# A light-induced conical intersection in a diatomic molecule

## Premises and conventions

A homonuclear diatomic has bond length $R$, and its axis makes an angle $\theta$, with $0\le\theta\le\pi$, with a linearly polarised field $E_0\cos\omega t$. We start from three premises.

- The field is classical and acts through the electric dipole interaction. It has constant amplitude $E_0>0$ and cycle-averaged intensity $I=\tfrac12\varepsilon_0cE_0^2$.
- Two real electronic states are kept, $|1\rangle$ of symmetry $\Sigma_g^+$ and $|2\rangle$ of symmetry $\Sigma_u^+$, with Born–Oppenheimer energies $V_1(R)<V_2(R)$.
- $R$ and $\theta$ are parameters of the electronic problem. Angles are in radians, and a prime means $d/dR$.

By parity, neither state has a permanent dipole and the derivative coupling between them vanishes. By axial symmetry, their transition dipole $\mu(R)$ lies along the bond. We take it to be nonzero and choose the signs of the states so that $\mu>0$.

## Problem 1. The dressed matrix

Reduce the driven two-state problem to a time-independent $2\times2$ matrix for photon energies near $V_2-V_1$.

**Solution.** The field component along the bond is $E_0\cos\theta\cos\omega t$, so

$$H(t)=\begin{pmatrix}V_1&-\mu E_0\cos\theta\cos\omega t\\-\mu E_0\cos\theta\cos\omega t&V_2\end{pmatrix}.$$

By Floquet's theorem, a Hamiltonian periodic in time has solutions

$$|\Psi\rangle=e^{-iUt/\hbar}\sum_{k=1}^{2}\sum_{n=-\infty}^{\infty}c_{k,n}\,e^{in\omega t}|k\rangle,$$

where $U$ is the quasi-energy, or dressed energy.

> **Predict.** What fraction of the amplitude $-\mu E_0\cos\theta$ connects neighbouring values of $n$?

One half does, because $\cos\omega t=\tfrac12(e^{i\omega t}+e^{-i\omega t})$. Inserting the series into the Schrödinger equation and comparing Fourier components gives

$$(V_1+n\hbar\omega)\,c_{1,n}+W\,(c_{2,n-1}+c_{2,n+1})=U c_{1,n},$$

and the same equation with the state labels 1 and 2 exchanged, where

$$W=-\tfrac12E_0\,\mu(R)\cos\theta .$$

Near resonance the components $(k,n)=(1,1)$ and $(2,0)$ have nearly equal diagonal energies. Their other direct partners, $(2,2)$ and $(1,-1)$, lie $2\hbar\omega$ above and below them at resonance. Keeping the resonant pair is the rotating-wave approximation, our fourth premise, and it gives

$$H_d=\begin{pmatrix}V_1(R)+\hbar\omega&W\\W&V_2(R)\end{pmatrix}.\tag{1}$$

## Problem 2. The degeneracy

Find the geometries at which the two eigenvalues of (1) coincide.

**Solution.** Define the mean and the half-difference of the diagonal entries,

$$\bar V=\tfrac12(V_1+\hbar\omega+V_2),\qquad \delta=\tfrac12(V_2-V_1-\hbar\omega).$$

The characteristic equation is $(U-\bar V)^2=\delta^2+W^2$, so

$$U_\pm=\bar V\pm\sqrt{\delta^2+W^2}.\tag{2}$$

A degeneracy requires both $\delta=0$ and $W=0$.

> **Predict.** The bond length can be adjusted to satisfy one condition. Which coordinate satisfies the other, and does the resulting point move when the intensity is raised?

The field makes the energies depend on orientation, so $\theta$ is the second coordinate. Since $E_0\mu>0$, the coupling vanishes precisely when $\cos\theta=0$. The degeneracy lies at $(R_c,\pi/2)$, with

$$V_2(R_c)-V_1(R_c)=\hbar\omega.\tag{3}$$

We take $\omega$ such that (3) has a root at which $V_2'\ne V_1'$. Neither condition contains $E_0$, so for given potential curves the position depends on $\omega$ alone.

The azimuth of the bond about the polarisation direction does not enter (1). In the three-dimensional space of the bond vector, the degenerate geometries therefore form a ring of radius $R_c$ perpendicular to the field.

## Problem 3. The cone

Expand the dressed energies about the degeneracy. Find how the slopes depend on intensity, and decide when the tip is a local minimum of the upper surface.

**Solution.** Put $x=R-R_c$ and $y=\theta-\pi/2$, so that $\cos\theta=-\sin y$.

> **Predict.** Does the derivative $\mu'$ appear at first order?

It does not, because it multiplies the product $xy$. To first order $\delta=gx$, $W=hy$ and $\bar V=V_2(R_c)+sx$, with

$$g=\frac{V_2'-V_1'}{2},\qquad h=\frac{E_0\,\mu}{2},\qquad s=\frac{V_1'+V_2'}{2},\tag{4}$$

all evaluated at $R_c$. Here $g$ and $s$ are energies per length, and $h$ is an energy per radian. Equation (2) becomes

$$U_\pm=V_2(R_c)+sx\pm\sqrt{g^2x^2+h^2y^2}.\tag{5}$$

The splitting grows linearly in every direction of the $(x,y)$ plane, so the degeneracy is a conical intersection. The potential curves and $\omega$ fix $g$ and $s$, whereas

$$h=\mu(R_c)\sqrt{\frac{I}{2\varepsilon_0c}}\tag{6}$$

grows as $\sqrt I$. Differentiating (3) gives the tuning rate of the position, $dR_c/d(\hbar\omega)=1/(2g)$.

The upper sheet of (5) rises in every direction, and the lower sheet falls, when $|s|<|g|$. Such a cone is called peaked. Because $s^2-g^2=V_1'V_2'$, the cone is peaked when the two bare curves have slopes of opposite sign at $R_c$.

The couplings dropped in Problem 1 also equal $W$, and they lead to components $2\hbar\omega$ away. They vanish at $y=0$ and shift the energies in second-order perturbation theory, at order $y^2$. Restoring them therefore leaves $R_c$, $g$, $h$ and $s$ unchanged.

## Problem 4. The coupling around the cone

Find the derivative coupling between the two dressed states. Integrate it around the ellipse $x=x_0\cos\varphi$, $y=y_0\sin\varphi$, with $x_0,y_0>0$ and $\varphi$ running from $0$ to $2\pi$, using the first-order forms of $\delta$ and $W$.

**Solution.** Write $\delta=\rho\cos\beta$ and $W=\rho\sin\beta$ with $\rho>0$. Then

$$H_d=\bar V\,\mathbf 1+\rho\begin{pmatrix}-\cos\beta&\sin\beta\\\sin\beta&\cos\beta\end{pmatrix},$$

and the angle-difference formulas confirm that the eigenvectors for $U_-$ and $U_+$ are

$$u_-=\begin{pmatrix}\cos(\beta/2)\\-\sin(\beta/2)\end{pmatrix},\qquad u_+=\begin{pmatrix}\sin(\beta/2)\\\cos(\beta/2)\end{pmatrix}.$$

The bare states contribute no derivative coupling. With $\nabla=(\partial_R,\partial_\theta)$, the coupling of the dressed states is thus

$$\boldsymbol\tau=u_-^{\mathsf T}\nabla u_+=\tfrac12\nabla\beta=\frac{\delta\,\nabla W-W\,\nabla\delta}{2(\delta^2+W^2)}.\tag{7}$$

On the ellipse $\tan\beta=\kappa\tan\varphi$, where $\kappa=hy_0/(gx_0)$. The coupling per unit $\varphi$ is

$$\tau_\varphi=\frac12\frac{d\beta}{d\varphi}=\frac{\kappa}{2(\cos^2\varphi+\kappa^2\sin^2\varphi)}.\tag{8}$$

> **Predict.** The numerator of (8) is proportional to $\sqrt I$. Does the integral around the loop shrink as the field is weakened?

It stays the same. The four quarters of the loop contribute equally, and the substitution $v=\tan\varphi$ gives the circulation

$$\Gamma=\int_0^{2\pi}\tau_\varphi\,d\varphi=2\int_0^\infty\frac{\kappa\,dv}{1+\kappa^2v^2}=\pi\,\operatorname{sgn}\kappa .$$

The intensity decides where on the loop this total is collected. For $|\kappa|<1$, $|\tau_\varphi|$ has peaks of height $1/(2|\kappa|)$ at $\varphi=\pi/2$ and $3\pi/2$, where the loop crosses $R=R_c$. By the same substitution, a window of half-width $\varphi_0<\pi/2$ about either peak contributes $\arctan(\tan\varphi_0/|\kappa|)$ in magnitude. The two windows together hold half of the circulation when

$$\varphi_0=\arctan|\kappa|.\tag{9}$$

A weaker field makes the peaks higher and narrower.

## Problem 5. A loop of finite size

Find $\Gamma$ without linearising. Let the ellipse lie within $0<\theta<\pi$ and within a range of $R$ in which $R_c$ is the sole root of (3).

**Solution.** By (7), $\Gamma$ is half the total change of $\beta$, the polar angle of the point $(\delta,W)$.

> **Predict.** Are the values of $\delta$ and $W$ needed to find that change, or are their signs enough?

The signs are enough. In the stated region $\delta$ has the sign of $gx$, and $W$ has the sign of $y$. As $(x,y)$ passes once through its four quadrants, so does $(\delta,W)$, in the same sense if $g>0$ and in the opposite sense if $g<0$. Hence $\beta$ changes by $2\pi\operatorname{sgn}g$, and

$$\Gamma=\oint(\tau_R\,dR+\tau_\theta\,d\theta)=\pi\,\operatorname{sgn}g\qquad\text{for every }I>0.\tag{10}$$

The sign of $\Gamma$ reverses with the direction of travel or with the sign chosen for one eigenvector, while $|\Gamma|=\pi$ is independent of these conventions. Both eigenvectors contain $\beta/2$, so each returns as its own negative after one circuit: the geometric phase is $\pi$.

On a loop along which $\delta$ keeps one sign, $\beta$ returns to its starting value and $\Gamma=0$. At $I=0$ the whole line $R=R_c$ is degenerate. The ellipse then passes through degenerate points, which is why (10) requires $I>0$.

## Problem 6. Model curves for H₂⁺

Obtain $V_1$, $V_2$ and $\mu$ for the $1s\sigma_g$ and $2p\sigma_u$ states of $\mathrm H_2^+$. Assume a basis of one hydrogen $1s$ orbital on each proton, with an assumed fixed decay length of one bohr, $a_0$. In this problem, measure lengths in $a_0$, energies in hartrees and dipoles in $ea_0$.

**Solution.** Place proton A at $z=-R/2$ and proton B at $z=R/2$, with the electron at distances $r_A$ and $r_B$ from them. The orbitals and the Hamiltonian are

$$\chi_{A,B}=\frac{e^{-r_{A,B}}}{\sqrt\pi},\qquad H_{\rm el}=-\tfrac12\nabla_{\rm el}^2-\frac1{r_A}-\frac1{r_B}+\frac1R .$$

Use the coordinates $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R\in[-1,1]$, whose volume element is $\tfrac14\pi R^3(\xi^2-\eta^2)\,d\xi\,d\eta$. The three integrals needed reduce to polynomials times exponentials:

$$S=\langle\chi_A|\chi_B\rangle=e^{-R}\left(1+R+\tfrac13R^2\right),$$

$$J=\langle\chi_A|r_B^{-1}|\chi_A\rangle=\frac1R-e^{-2R}\left(1+\frac1R\right),$$

$$K=\langle\chi_A|r_A^{-1}|\chi_B\rangle=e^{-R}(1+R).$$

Each orbital is an eigenfunction of its own atom with energy $-\tfrac12$. Therefore $H_{AA}=-\tfrac12+1/R-J$ and $H_{AB}=(-\tfrac12+1/R)S-K$. Parity fixes the states as $\psi_{1,2}=(\chi_A\pm\chi_B)/\sqrt{2(1\pm S)}$, with the upper sign for state 1, so

$$V_{1,2}=-\frac12+\frac1R-\frac{J\pm K}{1\pm S},\qquad V_2-V_1=\frac{2(K-JS)}{1-S^2}.\tag{11}$$

> **Predict.** Does the transition dipole vanish when the protons are pulled apart and the overlap $S$ goes to zero?

It grows instead. The product of the two states is $\psi_1\psi_2=(\chi_A^2-\chi_B^2)/(2\sqrt{1-S^2})$, and each density $\chi^2$ is centred on its own proton. Thus

$$\mu=\langle\psi_1|(-z)|\psi_2\rangle=\frac{R}{2\sqrt{1-S^2}},\tag{12}$$

which approaches $R/2$ at large $R$.

## Problem 7. The intersection in H₂⁺

Locate and characterise the intersection for a wavelength $\lambda$ of 200 nm and an intensity of 10¹³ W/cm². Use (11) and (12), so that all the results belong to this two-orbital model.

**Solution.** The photon energy is $\hbar\omega=2\pi\hbar c/\lambda=$ 6.20 eV, or 0.2278 hartree. The gap (11) falls monotonically between 1 and 6 bohr, and solving (3) numerically in this range gives $R_c=$ 2.76 $a_0$, or 1.46 Å.

At this distance the overlap is 0.399, and (12) gives $\mu=$ 1.50 $ea_0$. Differentiating (11) gives $V_1'=$ 0.652 eV/Å and $V_2'=$ −7.75 eV/Å. The field amplitude is $E_0=\sqrt{2I/(\varepsilon_0c)}=$ 8.68 × 10⁹ V/m.

> **Predict.** Is the cone peaked, and does a higher photon energy move it inward or outward?

The bare slopes have opposite signs, so the cone is peaked. Equation (4) gives its parameters:

| Parameter | Model value |
|---|---|
| Radial slope $g$ | −4.20 eV/Å |
| Tilt $s$ | −3.55 eV/Å |
| Angular slope $h$ | 0.345 eV per radian |

Since $g<0$, a higher photon energy moves the intersection inward, with $dR_c/d(\hbar\omega)=$ −0.119 Å/eV.

A rotation through $y$ moves the end of the bond vector along an arc $R_cy$. The angular slope per unit length is therefore $h/R_c=$ 0.237 eV/Å, which is 0.0563 times $|g|$. At $R=R_c$, the splitting (2) is $2h|\cos\theta|$. It opens from zero for a molecule perpendicular to the field to 0.691 eV for one parallel to it.

## Problem 8. The circulation in H₂⁺

At the same wavelength, take the ellipse with $x_0=$ 0.1 Å and $y_0=$ 0.2 rad. Find the circulation and its distribution along the loop at 10¹³ W/cm², and compare with 10¹² and 10¹¹ W/cm².

**Solution.** Equation (6) gives $h$ and hence $\kappa$, and (9) gives the half-width $\varphi_0$ for the linearised cone. For $\Gamma$, integrate (7) numerically along the ellipse with the full functions (11) and (12).

> **Predict.** Which of $R_c$, $g$, $h$, $\varphi_0$ and $\Gamma$ change from row to row?

The angular slope $h$ and the half-width $\varphi_0$ change. The values of $R_c$ and $g$ remain those of Problem 7, and the numerical circulation agrees with (10) in each row.

| $I$ (W/cm²) | $h$ (eV/rad) | $\kappa$ | $\varphi_0$ (rad) | $\Gamma/\pi$ |
|---|---|---|---|---|
| 10¹¹ | 0.0345 | −0.0164 | 0.0164 | -1.0000 |
| 10¹² | 0.109 | −0.0520 | 0.0520 | -1.0000 |
| 10¹³ | 0.345 | −0.164 | 0.163 | -1.0000 |

At 200 nm and 10¹³ W/cm², the model ion thus has a peaked conical intersection at $R_c=$ 1.46 Å and $\theta=\pi/2$, with an angular slope of 0.345 eV per radian. The circulation around it has magnitude $\pi$, and each dressed state changes sign after one circuit.

Integrating the linearised coupling (8) from $0$ to $\varphi$ shows where on the loop this circulation is collected, here for the three intensities of the table at $\lambda=$ 200 nm, $x_0=$ 0.1 Å and $y_0=$ 0.2 rad. The integral falls in two steps of $\pi/2$, centred on $\varphi=\pi/2$ and $3\pi/2$, where the loop crosses $R=R_c$. A weaker field makes the steps sharper, but all three curves end at $\Gamma=-\pi$.

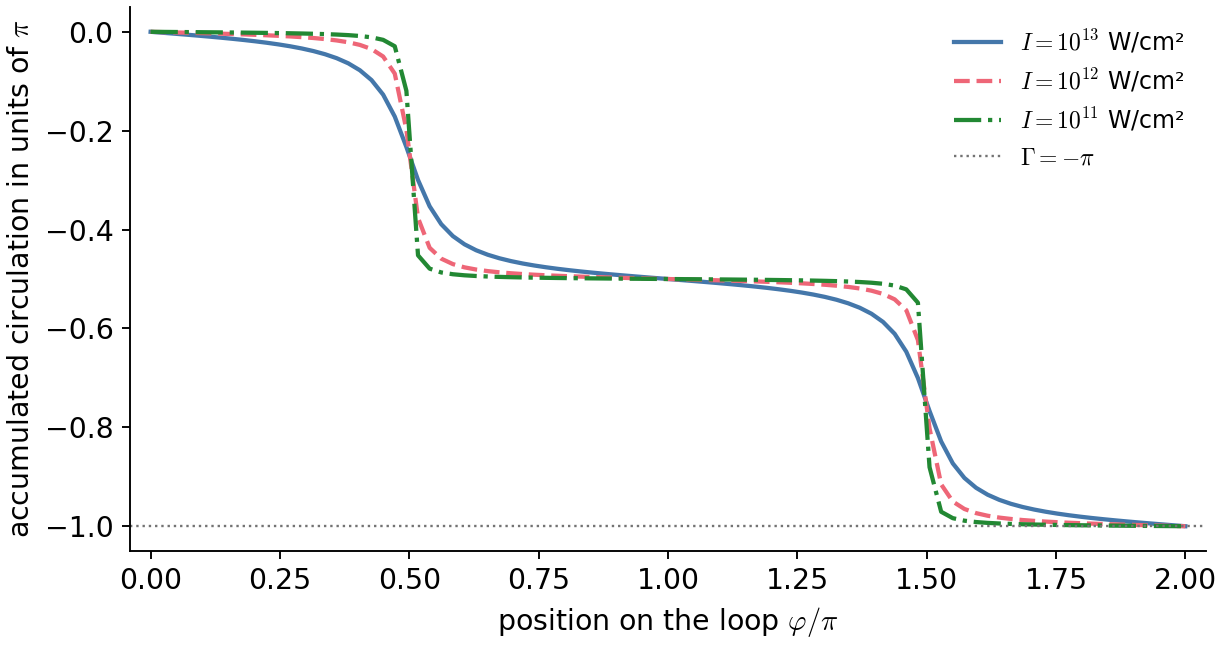

